Question: Signs of the RI-J and RI-K errors, and the H atom

In Hartree–Fock theory the Coulomb self-repulsion of a one-electron atom cancels against exchange. Suppose I fit both terms with an auxiliary basis, at fixed orbitals. What sign does each error have, and does the cancellation survive? Is there a model I can solve by hand?

Answer

The Coulomb energy can't rise and the exchange energy can't fall. With one auxiliary set for both terms, the two errors cancel for one electron.

**General statement**

I use atomic units, real orbitals and
(f|g) = ∬ f(r₁) g(r₂)/|r₁−r₂| d³r₁ d³r₂,
which is positive definite for charge distributions of finite Coulomb energy. For linearly independent auxiliary functions P, let V_PQ = (P|Q) and fit f by

f′ = Σ_PQ P (V⁻¹)_PQ (Q|f).

The residual Δf = f − f′ obeys (P|Δf) = 0 for every P, so

(f′|f′) = (f|f) − (Δf|Δf).

With A the Coulomb operator, the left side is ⟨f|A′|f⟩ for Löwdin's inner projection A′ = Σ_PQ A|P⟩(V⁻¹)_PQ⟨Q|A. Hence 0 ≤ A′ ≤ A. For any g in the auxiliary space,

(f−g|f−g) = (Δf|Δf) + (f′−g|f′−g),

so f′ is the best fit. Enlarging the space to one that contains the old one can't increase (Δf|Δf), and A′ can't decrease.

Now insert E_J = ½(ρ|ρ) and E_K = −½ Σ_ij (ρ_ij|ρ_ij), where ρ_ij = φ_iφ_j and the sum runs over ordered same-spin pairs of occupied orbitals, i = j included. Fitted minus unfitted:

δE_J = −½(Δρ|Δρ) ≤ 0
δE_K = +½ Σ_ij (Δρ_ij|Δρ_ij) ≥ 0

**Smallest model: H with one Gaussian**

Take φ ∝ exp(−ar²). The energy 3a/2 − 2√(2a/π) is lowest at a = 8/(9π) = 0.283. The density is a unit Gaussian charge g_p with p = 2a, where g_q = (q/π)^(3/2) exp(−qr²). The potential of g_q is erf(√q r)/r, which gives

(g_p|g_q) = 2√(pq/[π(p+q)]),
E_J = −E_K = 2√2/(3π) = 0.300 Eh.

One auxiliary function, g_q with q = sp, recovers the fraction

F₁ = (g_p|g_q)²/[(g_p|g_p)(g_q|g_q)] = 2√s/(1+s) ≤ 1.

Add a second one with exponent p/s, s ≠ 1. After scaling to unit Coulomb norm, both have overlap √F₁ with the scaled density and d = √(2s/(1+s²)) < 1 with each other. Inverting the 2×2 metric gives

F₂ = 2F₁/(1+d) > F₁.

For an assumed s = 4, the errors in Eh are:

• one function: F₁ = 0.800, δE_J = −0.0600, δE_K = +0.0600, sum 0
• two functions: F₂ = 0.949, δE_J = −0.0153, δE_K = +0.0153, sum 0

**Comparison**

The signs and the monotonic rise are those of the general statement. The sum vanishes because the single pair density ρ₁₁ is the whole density ρ.

The curves for δE_J and δE_K mirror each other about zero at every s, so their sum stays on the zero line. They show the H-atom errors against the exponent ratio s for one and two auxiliary functions, with the orbital exponent fixed at a = 0.283. Away from s = 1, the second function brings both errors closer to zero; at s = 1 the two-function curves show the limit s → 1.

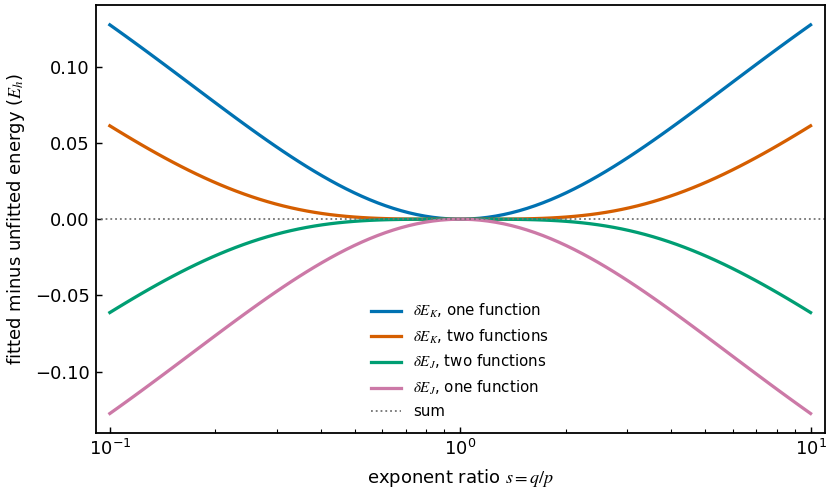

Two changes break the cancellation:

• Different sets. Fitting J with two functions and K with one leaves E_J(F₂ − F₁) = +0.0447 Eh of self-repulsion.
• A second electron. For H⁻ with both electrons in one φ, ρ = 2φ², so δE_J + δE_K = −2(Δφ²|Δφ²) + (Δφ²|Δφ²) = −(Δφ²|Δφ²).

So to optimise auxiliary exponents, minimise (Δρ|Δρ) for J and Σ_ij (Δρ_ij|Δρ_ij) for K. Their signed energy sum is zero for every s in the H atom and can't select an exponent.